# Ni on Ga-polar and N-polar Al$_{0.3}$Ga$_{0.7}$N: how does the barrier difference respond?

## The question

Two Ni Schottky contacts are made on thick, relaxed, n-type Al$_{0.3}$Ga$_{0.7}$N. One sits on the Ga-polar face, the other on the N-polar face. The contacts are otherwise described by the same parameters. The quantity of interest is

$$\Delta=\phi_B(\text{Ga})-\phi_B(\text{N}),$$

where $\phi_B$ is the energy of the conduction-band edge at the semiconductor surface, measured from the Fermi level at zero bias.

Starting from the same baseline each time, one condition is changed:

1. The interfacial gap becomes twice as thick.
2. The interface-state density is halved.
3. The permittivity of the gap is tripled.
4. The unscreened polarisation is halved.
5. The metal work function is lowered by 0.5 eV.
6. Donor charge in the depletion layer, at first left out, is included.

Does $\Delta$ rise, fall or stay, and by how much?

## The model and its result

**Polarity.** Let $\hat{\mathbf c}$ be the unit vector along the polar axis that is the outward normal of the Ga-polar face. The outward normal of the N-polar face is then $-\hat{\mathbf c}$. The polarisation is taken to point along $-\hat{\mathbf c}$. Bound surface charge is the component of polarisation along the outward normal, so

$$\sigma_{\text{Ga}}=-P,\qquad \sigma_{\text{N}}=+P .$$

Here $P>0$ is the magnitude of the polarisation charge per area that remains after any compensation by fixed charge. It is taken as equal on both faces. Relaxed means that misfit strain adds no piezoelectric part.

**Gap.** Between metal and semiconductor lies a charge-free layer of thickness $d$ and absolute permittivity $\varepsilon_i$. With $\phi_m$ the metal work function and $\chi$ the electron affinity, the electron energy drops across the gap, from metal to semiconductor, by $\phi_m-\chi-\phi_B$. If the semiconductor side carries total charge $Q_s$ per area, Gauss's law gives

$$\phi_m-\chi-\phi_B=\frac{q\,d\,Q_s}{\varepsilon_i},$$

with $q>0$ the elementary charge. A negative $Q_s$ raises the bands at the surface and hence the barrier.

**Interface states.** Their density $D$, per area and energy, is constant over the energies concerned. They are neutral when filled up to a level that lies $\phi_0$ below the conduction-band edge, and they are in equilibrium with the metal. Their charge is therefore

$$Q_{ss}=-qD(\phi_0-\phi_B).$$

Without depletion charge, $Q_s=\sigma+Q_{ss}$. Insert this and collect the terms in $\phi_B$:

$$\phi_B(\varepsilon_i+q^2dD)=\varepsilon_i(\phi_m-\chi)+q^2dD\,\phi_0-q\,d\,\sigma .$$

The first two terms on the right are the same for both faces. Subtraction leaves

$$\boxed{\Delta=\frac{2qPd}{\varepsilon_i+q^2dD}}$$

in energy units. Since $P$ is positive, the Ga-polar contact has the higher barrier.

Dividing numerator and denominator by $d$ gives a form that is easier to reason with:

$$\Delta=\frac{2qP}{C_i+C_s},\qquad C_i=\frac{\varepsilon_i}{d},\qquad C_s=q^2D .$$

The polarisation charge works against two capacitances per area in parallel, that of the gap and that of the interface states. Anything that enlarges either one reduces $\Delta$.

## First by reasoning

Define the gap's share of the total capacitance,

$$S=\frac{C_i}{C_i+C_s},\qquad 0<S<1 .$$

**1. Thicker gap: $\Delta$ rises, but less than twofold.** A given charge produces a larger voltage across a thicker gap. The higher Ga-polar barrier also empties interface states, and the lower N-polar barrier fills them. Both responses oppose the polarisation charge. In capacitance terms, $C_i$ is halved while $C_s$ stays, so the total falls by less than half.

**2. Fewer interface states: $\Delta$ rises, again less than twofold.** Now $C_s$ is halved and $C_i$ stays. This change beats the previous one if $C_s>C_i$, because it then halves the larger of the two capacitances.

**3. Higher gap permittivity: $\Delta$ falls, but to more than one third.** $C_i$ is tripled and $C_s$ is unchanged.

**4. Less unscreened polarisation: $\Delta$ falls in proportion.** $P$ appears in the numerator and in neither capacitance. Half the polarisation gives half the difference.

**5. Lower work function: $\Delta$ stays.** The work function enters both barriers through the same term, $S(\phi_m-\chi)$. Both barriers fall together, each by $S$ times the change in work function.

**6. Donor charge included: $\Delta$ falls.** Ionised donors are positive and lower both barriers. The higher barrier has the wider depletion layer and therefore the larger donor charge, so the Ga-polar barrier is lowered more.

## Then by calculation

### Baseline

The work function of polycrystalline Ni is 5.02 eV (compiled value, Tran 2019). The other parameters are assumed and define a model contact:

| Assumed parameter | Value |
|---|---|
| Gap thickness $d$ | 0.3 nm |
| Relative gap permittivity $\varepsilon_i/\varepsilon_0$ | 1 |
| Interface-state density $D$ | 10¹⁴ cm$^{-2}$ eV$^{-1}$ |
| Unscreened polarisation $P$ | 0.03 C/m$^2$ |
| Electron affinity $\chi$ | 3.7 eV |
| Neutral level below band edge $\phi_0$ | 1.4 eV |

The capacitances are $C_i=$ 0.0295 F/m$^2$ and $C_s=$ 0.160 F/m$^2$. The interface states have the larger one, and $S=$ 0.156. The barriers follow from

$$\phi_B=S(\phi_m-\chi)+(1-S)\phi_0-\frac{q\sigma}{C_i+C_s}.$$

This gives 1.55 eV on the Ga-polar face and 1.23 eV on the N-polar face. The baseline difference is $\Delta=$ 0.316 eV.

### Changes 1 to 4

Write $\Delta'$ for the difference after a change. Dividing the old total capacitance by the new one gives the factor for the first three changes:

$$\text{twice } d:\quad \frac{\Delta'}{\Delta}=\frac{1}{S/2+(1-S)}=\frac{2}{2-S},$$

$$\text{half } D:\quad \frac{\Delta'}{\Delta}=\frac{1}{S+(1-S)/2}=\frac{2}{1+S},$$

$$\text{triple } \varepsilon_i:\quad \frac{\Delta'}{\Delta}=\frac{1}{3S+(1-S)}=\frac{1}{1+2S}.$$

For half $P$ the factor is $1/2$. The model contact then gives:

| Change | Direction of $\Delta$ | Factor | New $\Delta$ (eV) |
|---|---|---|---|
| $d$ doubled | up | 1.08 | 0.343 |
| $D$ halved | up | 1.73 | 0.547 |
| $\varepsilon_i$ tripled | down | 0.763 | 0.241 |
| $P$ halved | down | 0.500 | 0.158 |

The first two rows confirm the ranking found by reasoning. Halving $D$ raises $\Delta$ more than doubling $d$, since $2/(1+S)>2/(2-S)$ whenever $S<1/2$, which is the condition $C_s>C_i$.

Making the gap thicker still cannot raise $\Delta$ without bound. As $d$ grows, $C_i$ tends to zero and

$$\Delta\to\frac{2P}{qD}.$$

With the baseline $P$ and $D$, this ceiling is 0.374 eV. At the ceiling the interface states alone balance the polarisation charge on each face.

The plot below shows $\Delta$ against $d$ for the baseline interface-state density and for half of it, with $\varepsilon_i/\varepsilon_0=$ 1 and $P=$ 0.03 C/m$^2$ held fixed. At the baseline thickness of 0.3 nm the baseline curve has already reached 84 percent of its ceiling, so a thicker gap can add little. Halving $D$ at that thickness lifts $\Delta$ to 0.547 eV, well above the baseline ceiling.

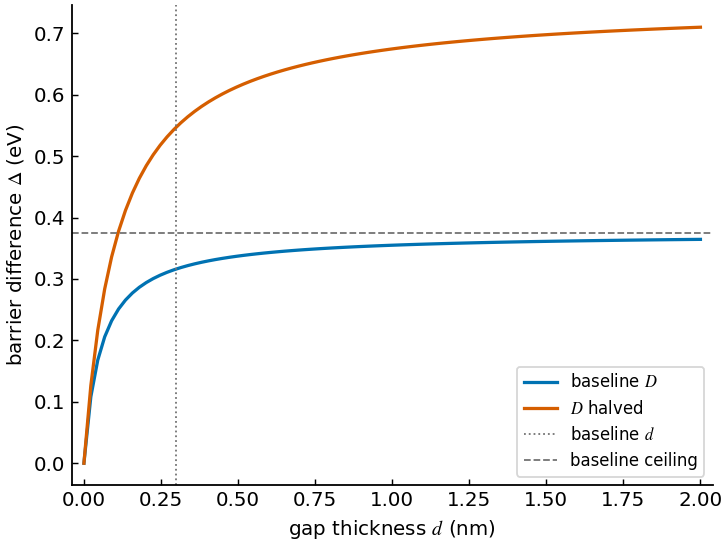

### Change 5: the work function

A reduction of 0.5 eV lowers each barrier by

$$S\times(\text{reduction in }\phi_m)=\text{ }$$

0.0778 eV. The new barriers are 1.47 eV and 1.15 eV, and their difference is still 0.316 eV.

The same cancellation holds for a fixed charge of equal sign and size placed at both semiconductor surfaces. It adds the same amount to $\sigma_{\text{Ga}}$ and $\sigma_{\text{N}}$, shifts both barriers equally and drops out of $\Delta$. A measured $\Delta$ therefore carries no information about either quantity within this model.

### Change 6: the depletion charge

Let the donor density be $N_D$, uniform and fully ionised in a depletion layer with a sharp edge. Let $\varepsilon_s$ be the semiconductor permittivity and $\xi$ the energy of the conduction-band edge above the Fermi level in the neutral bulk. For a depletion width $W$, Poisson's equation gives

$$\phi_B-\xi=\frac{q^2N_DW^2}{2\varepsilon_s},\qquad Q_d=qN_DW .$$

Adding $Q_d$ to the charge on the semiconductor side and subtracting the two balances yields

$$(C_i+C_s)\Delta'=2qP-q^2N_D(W_{\text{Ga}}-W_{\text{N}}).$$

The widths are linked to the barriers by

$$\Delta'=\frac{q^2N_D}{2\varepsilon_s}(W_{\text{Ga}}-W_{\text{N}})(W_{\text{Ga}}+W_{\text{N}}).$$

Eliminating $W_{\text{Ga}}-W_{\text{N}}$ gives

$$\Delta'=\frac{2qP}{C_i+C_s+C_d},\qquad C_d=\frac{2\varepsilon_s}{W_{\text{Ga}}+W_{\text{N}}}.$$

The depletion layer is a third capacitance in parallel. Its effective thickness is the mean of the two depletion widths. Since $C_d>0$, the difference falls, as predicted.

For the size, assume $N_D=$ 10¹⁷ cm$^{-3}$, $\varepsilon_s/\varepsilon_0=$ 9 and $\xi=$ 0.1 eV. Solving the charge balance on each face gives widths of 120 nm for the Ga-polar contact and 106 nm for the N-polar contact. Hence $C_d=$ 7.08 × 10⁻⁴ F/m$^2$, and $\Delta$ falls by 0.37 percent. In this model contact, leaving out the donor charge changes the barrier difference by less than one percent.

## Reading a new change at a glance

Any further change can be sorted by asking where it enters:

- **The charge that reverses with polarity:** $\Delta$ scales with $P$.
- **A capacitance:** $\Delta$ moves the opposite way, with a strength set by that capacitance's share of the total.
- **A term common to both faces:** both barriers shift and $\Delta$ stays, provided depletion charge is left out.

For example, doubling $d$ and $\varepsilon_i$ together leaves $C_i$ unchanged. With $P$ and $D$ fixed, $\Delta$ then stays at its baseline value of 0.316 eV.